# An early lead and a slow gain: conjugate gradients against their error bound

The static polarizability of hydrogen was computed on a radial grid by solving $Ax=b$ with conjugate gradients (CG), starting from $x=0$. The energy-norm error after $n$ steps, relative to its initial value, cannot exceed $2q^n/(1+q^{2n})$. Here $q=(\sqrt\kappa-1)/(\sqrt\kappa+1)=0.9215$, and $\kappa=598.8$ is the ratio of the largest to the smallest eigenvalue of $A$. In Fig. 1a the error runs well below this bound, and the two curves look almost parallel. Their ratio (Fig. 1b) shows that they are not.

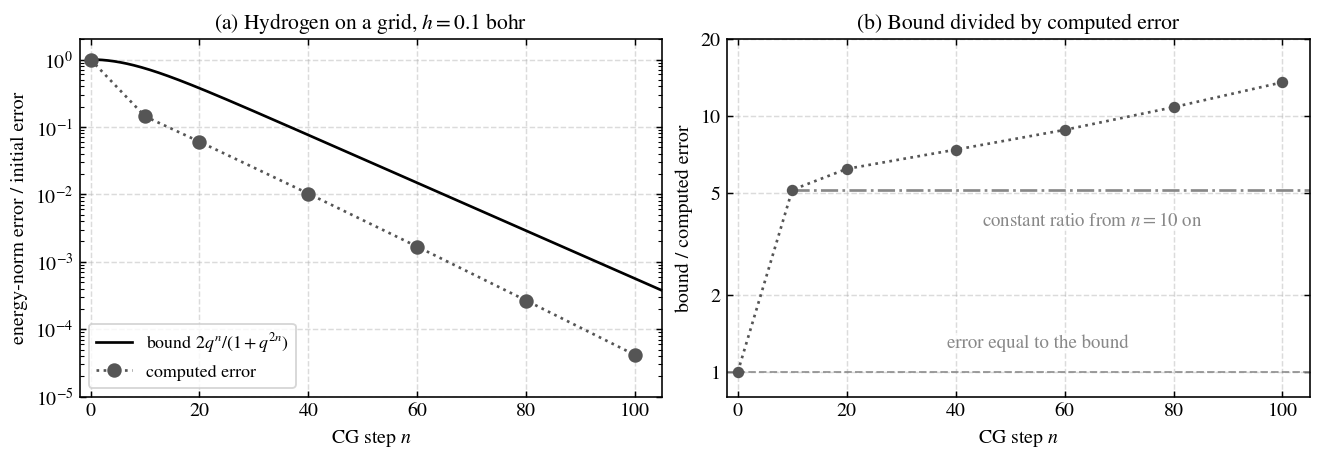

**Figure 1. CG error and its a priori bound for hydrogen, grid spacing $h=0.1$ bohr.** (a) Computed energy-norm error (points) and bound (solid line). (b) Bound divided by computed error. The dash-dotted line shows the ratio if the error had fallen in proportion to the bound after step 10; the dashed line marks an error equal to the bound. Iterations were run in 70-digit arithmetic, since the bound assumes exact arithmetic. Dotted lines only connect the points.

## Where the lead comes from

Most of the lead is won at the start. Over the first ten steps the bound is still on its flat shoulder, while the error has already dropped about sevenfold. If the ratio had then stayed at 5.1, the lead would be worth $\ln 5.1/\ln(1/q)\approx20$ steps. The full lead can be read horizontally in Fig. 1a: at $10^{-3}$ the dotted line crosses near step 66 and the bound near step 93, some 27 steps apart. The early drop thus accounts for about three quarters of the saving at this accuracy.

The rest comes from the rise above the dash-dotted line in Fig. 1b. On this logarithmic axis, a constant rate of convergence faster than $q^n$ would give a straight line at late steps. The points instead bend slightly upward: the ratio grows by a factor of 1.19 between steps 40 and 60, but by 1.25 between steps 80 and 100. Over this range, no single smaller $\kappa$ put into the bound would reproduce the convergence.

The bound knows only $\kappa$ and $n$. The actual error also depends on the interior eigenvalues and on how strongly each eigenvector enters the initial error; these curves cannot separate the two influences.

## Consequence for the polarizability

The variational estimate of the polarizability misses a fraction equal to the *square* of the plotted error, so the pessimism of the bound is squared too. At step 20 the bound allows 14% of the grid polarizability to be missing, whereas only 0.36% is. A sixfold gap in Fig. 1b has become a factor of nearly 40.